**Problem.** An electron moves in the field of the two fixed protons of H$_2^+$. Transform its Dirac Hamiltonian with the free-particle Foldy–Wouthuysen operator, split the transformed potential into even and odd parts, and obtain the two-component Hamiltonian of first order in the potential. Evaluate one momentum-space matrix element.

## Premises and conventions

The Hamiltonian is

$$D=D_0+V,\qquad D_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2,\qquad \mathbf p=-i\hbar\nabla,$$

in the standard representation, where $\beta=\mathrm{diag}(1,1,-1,-1)$ and $\boldsymbol\alpha$ has the off-diagonal blocks $\boldsymbol\sigma$. The potential $V(\mathbf r)$ is a real function times the unit matrix, so $\beta V=V\beta$. For protons at $\pm\mathbf d/2$,

$$V=-\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{|\mathbf r-\mathbf d/2|}+\frac1{|\mathbf r+\mathbf d/2|}\right).$$

The constant proton repulsion is left out. Operators act on smooth, rapidly decreasing spinors $\psi$. Hardy's inequality bounds $\|\psi/r\|$ by a constant multiple of $\|\nabla\psi\|$, so $V\psi$ is square integrable.

An operator $X$ is even if $\beta X\beta=X$ and odd if $\beta X\beta=-X$. Even operators are block diagonal; odd ones connect the upper and lower components.

Define

$$E_p=\sqrt{p^2c^2+m^2c^4},\quad A=\sqrt{\frac{E_p+mc^2}{2E_p}},\quad K=\frac{c}{E_p+mc^2},\quad R=K\,\boldsymbol\alpha\cdot\mathbf p .$$

$A$ and $K$ are functions of $p^2$, so they commute with $\beta$ and $R$. Their order relative to $V$ is kept throughout.

## (a) The free-particle transformation

From $(\boldsymbol\alpha\cdot\mathbf p)^2=p^2$ and $p^2c^2=(E_p-mc^2)(E_p+mc^2)$,

$$R^2=\frac{E_p-mc^2}{E_p+mc^2},\qquad A^2(1+R^2)=1,\qquad A^2(1-R^2)=\frac{mc^2}{E_p}.$$

Take $U_0=A(1+\beta R)$. Since $R$ is Hermitian and $\beta R=-R\beta$,

$$U_0^\dagger=(1+R\beta)A=(1-\beta R)A .$$

Also $(\beta R)^2=-R^2$. Hence $U_0U_0^\dagger=A^2(1+R^2)=1$, and $U_0^\dagger U_0=1$ because the factors commute. Thus $U_0$ is unitary.

The operator $\beta R$ anticommutes with both $\boldsymbol\alpha\cdot\mathbf p$ and $\beta$, so $D_0(1-\beta R)=(1+\beta R)D_0$. Therefore

$$\begin{aligned}
U_0D_0U_0^\dagger&=A^2(1+\beta R)^2D_0
=A^2(1-R^2+2\beta R)D_0\\
&=\frac{mc^2+\beta c\,\boldsymbol\alpha\cdot\mathbf p}{E_p}D_0
=\frac{\beta D_0^2}{E_p}=\beta E_p .
\end{aligned}$$

The third equality uses $A^2K=c/(2E_p)$; the last uses $D_0^2=E_p^2$.

## (b) Even and odd parts of the potential

Keeping the order of $R$ and $V$,

$$U_0VU_0^\dagger=A\left(V+\beta RV+VR\beta+\beta RVR\beta\right)A .$$

Because $\beta$ commutes with $V$ and anticommutes with $R$,

$$VR\beta=-\beta VR,\qquad \beta RVR\beta=(-R\beta)V(-\beta R)=RVR .$$

It follows that

$$\boxed{U_0VU_0^\dagger=\mathcal E_1+\mathcal O_1,\quad
\mathcal E_1=A(V+RVR)A,\quad
\mathcal O_1=\beta A[R,V]A.}$$

Each term of $\mathcal E_1$ contains an even number of factors $R$, so $\mathcal E_1$ is even; each term of $\mathcal O_1$ contains one, so $\mathcal O_1$ is odd. The split is unique, since the even part of any $X$ is $(X+\beta X\beta)/2$.

## (c) The first-order Hamiltonian

The transformed Hamiltonian is $\beta E_p+\mathcal E_1+\mathcal O_1$. To show that $\mathcal O_1$ leaves the even part unchanged at first order, apply $e^{W}$ with $W$ odd, anti-Hermitian and of first order in $V$. As a formal power series in $V$,

$$e^W(\beta E_p+\mathcal E_1+\mathcal O_1)e^{-W}
=\beta E_p+\mathcal E_1+\mathcal O_1+[W,\beta E_p]+O(V^2).$$

The odd first-order terms cancel if $[W,\beta E_p]=-\mathcal O_1$. In momentum space, with kernels from $\mathbf p$ to $\mathbf p'$, this reads $-\beta(E_{p'}+E_p)W(\mathbf p',\mathbf p)=-\mathcal O_1(\mathbf p',\mathbf p)$, so

$$W(\mathbf p',\mathbf p)=\frac{\beta\,\mathcal O_1(\mathbf p',\mathbf p)}{E_{p'}+E_p}.$$

The denominator is positive. Since $\mathcal O_1$ is Hermitian and odd, $\beta\mathcal O_1$ is anti-Hermitian, and the symmetric denominator preserves this property. Through first order, the block-diagonal Hamiltonian is therefore $\beta E_p+\mathcal E_1$.

In the upper block $\beta=1$, and $RVR$ becomes $K\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p\,K$. Subtracting the rest energy gives

$$\boxed{h_{\rm DKH1}=E_p-mc^2+A\left(V+K\,\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p\,K\right)A.}$$

**Projection form.** The projector on positive-energy free states is $\Lambda_+=\tfrac12(1+D_0/E_p)$. By part (a), $U_0\Lambda_+U_0^\dagger=\tfrac12(1+\beta)=P_+$. Since $P_+\mathcal O_1P_+=0$,

$$U_0\Lambda_+D\Lambda_+U_0^\dagger=P_+(\beta E_p+\mathcal E_1)P_+
=\begin{pmatrix}h_{\rm DKH1}+mc^2&0\\0&0\end{pmatrix}.$$

Thus $h_{\rm DKH1}$ is the free-particle-projected no-pair operator, with energy measured from $mc^2$.

## (d) Matrix element for the two-centre potential

Use plane waves $(2\pi)^{-3/2}e^{i\mathbf k\cdot\mathbf r}$, with $\mathbf p=\hbar\mathbf k$, $\mathbf p'=\hbar\mathbf k'$ and $\mathbf q=\mathbf k'-\mathbf k\ne0$. The kernel of $V$ is $(2\pi)^{-3}v(\mathbf q)$, where $v(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}V\,d^3r$ is defined by removing a screening factor $e^{-\mu r}$ from each Coulomb term:

$$\int e^{-i\mathbf q\cdot\mathbf r}\frac{e^{-\mu r}}r\,d^3r
=\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin(qr)\,dr
=\frac{4\pi}{q^2+\mu^2}\;\xrightarrow{\mu\to0}\;\frac{4\pi}{q^2}.$$

The two proton positions contribute phases $e^{\mp i\mathbf q\cdot\mathbf d/2}$. With $e^2/(4\pi\varepsilon_0)=E_ha_0$,

$$v(\mathbf q)=-E_ha_0\,\frac{8\pi\cos(\mathbf q\cdot\mathbf d/2)}{q^2}.$$

Let $\mathbf u=K\mathbf p$, and let primes denote values at $\mathbf p'$. The identity $(\boldsymbol\sigma\cdot\mathbf u')(\boldsymbol\sigma\cdot\mathbf u)=\mathbf u'\cdot\mathbf u+i\boldsymbol\sigma\cdot(\mathbf u'\times\mathbf u)$ gives, apart from the common factor $(2\pi)^{-3}$,

$$\begin{aligned}
\text{upper block of }\mathcal E_1:&\quad vA'A\left[1+\mathbf u'\cdot\mathbf u+i\boldsymbol\sigma\cdot(\mathbf u'\times\mathbf u)\right],\\
\text{upper-right block of }\mathcal O_1:&\quad vA'A\,\boldsymbol\sigma\cdot(\mathbf u'-\mathbf u).
\end{aligned}$$

The kinetic term is diagonal in momentum and does not contribute for $\mathbf q\ne0$.

Choose $\mathbf d$ along $x$ with length 2 $a_0$. In units of $1/a_0$, let $\mathbf k$ have components (20, 0, 0) and $\mathbf k'$ components (15, 25, 0). Then $\mathbf u'\times\mathbf u$ lies along the $z$ axis. Define

$$s=A'A(1+\mathbf u'\cdot\mathbf u),\quad
t=A'A(\mathbf u'\times\mathbf u)_z,\quad
w=A'A|\mathbf u'-\mathbf u| .$$

For numerical evaluation, with $\alpha$ the fine-structure constant and $m$ the electron mass,

$$\epsilon=\frac{E_p}{mc^2}=\sqrt{1+\alpha^2a_0^2k^2},\qquad
A=\sqrt{\frac{1+\epsilon}{2\epsilon}},\qquad
\mathbf u=\frac{\alpha a_0\mathbf k}{1+\epsilon}.$$

| Quantity | Factor multiplying $v$ or its magnitude | Value in $E_ha_0^3$ |
|---|---:|---:|
| Untransformed potential, $v$ | 1 | −0.010968 |
| Spin-free even part, $vs$ | 0.99580 | −0.010922 |
| Spin-orbit coefficient, $vt$ | −0.006495 | 7.124 × 10⁻⁵ |
| Odd part, magnitude $\lvert v\rvert w$ | 0.09133 | 0.001002 |

**Check.** Using $(\mathbf u'\cdot\mathbf u)^2+|\mathbf u'\times\mathbf u|^2=|\mathbf u'|^2\,|\mathbf u|^2$,

$$s^2+t^2+w^2=A'^2(1+u'^2)\,A^2(1+u^2)=1,$$

because $A^2(1+u^2)=1$ at each momentum. For this pair of momenta, the odd factor $w$ exceeds the spin-orbit factor $|t|$.

The odd factor $w$ stays above the spin-orbit factor $|t|$ over the whole plotted range of $k$, but their ratio shrinks as the momenta grow. Both are plotted for $\mathbf k$ along $x$ and $\mathbf k'$ scaled with it, with the components of $\mathbf k'/k$ held at (0.750, 1.25, 0). At small $k$ the curve for $|t|$ is the steeper one; at large $k$ both level off.

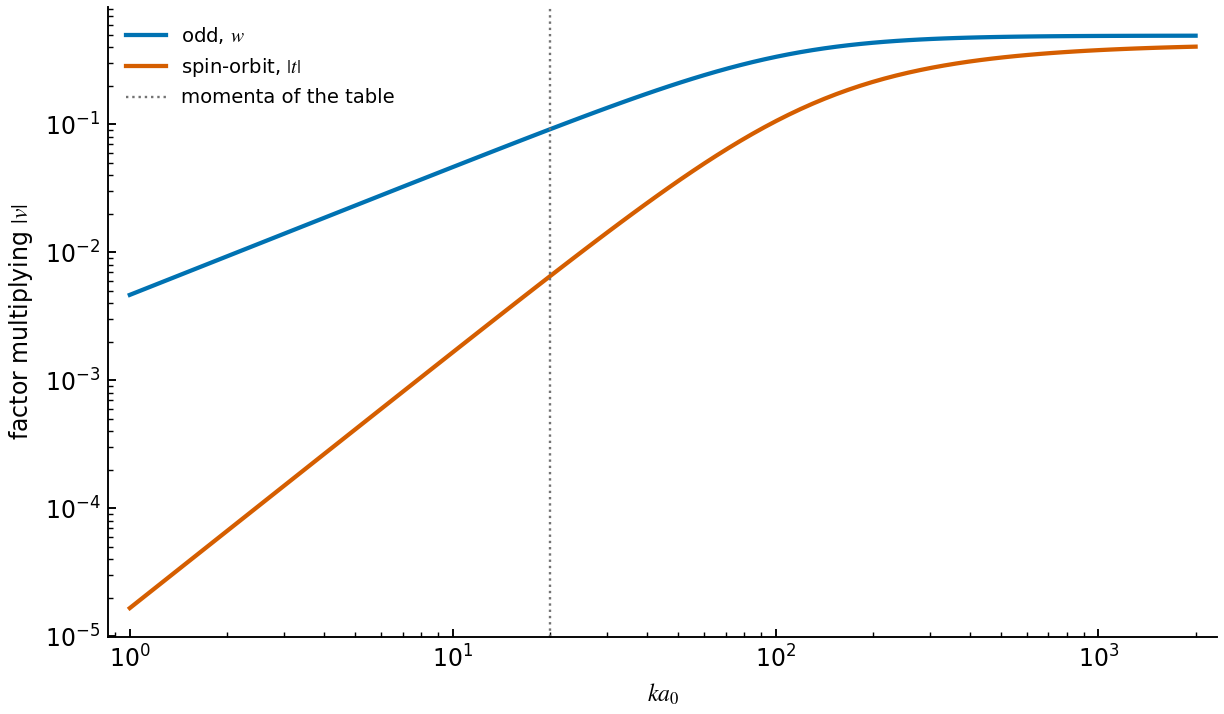

**Final result.** For spin up along $z$, $(2\pi)^3\langle\mathbf k'|h_{\rm DKH1}|\mathbf k\rangle=v(s+it)$ has real part −0.010922 $E_ha_0^3$ and imaginary part 7.124 × 10⁻⁵ $E_ha_0^3$. For spin down, the imaginary part changes sign.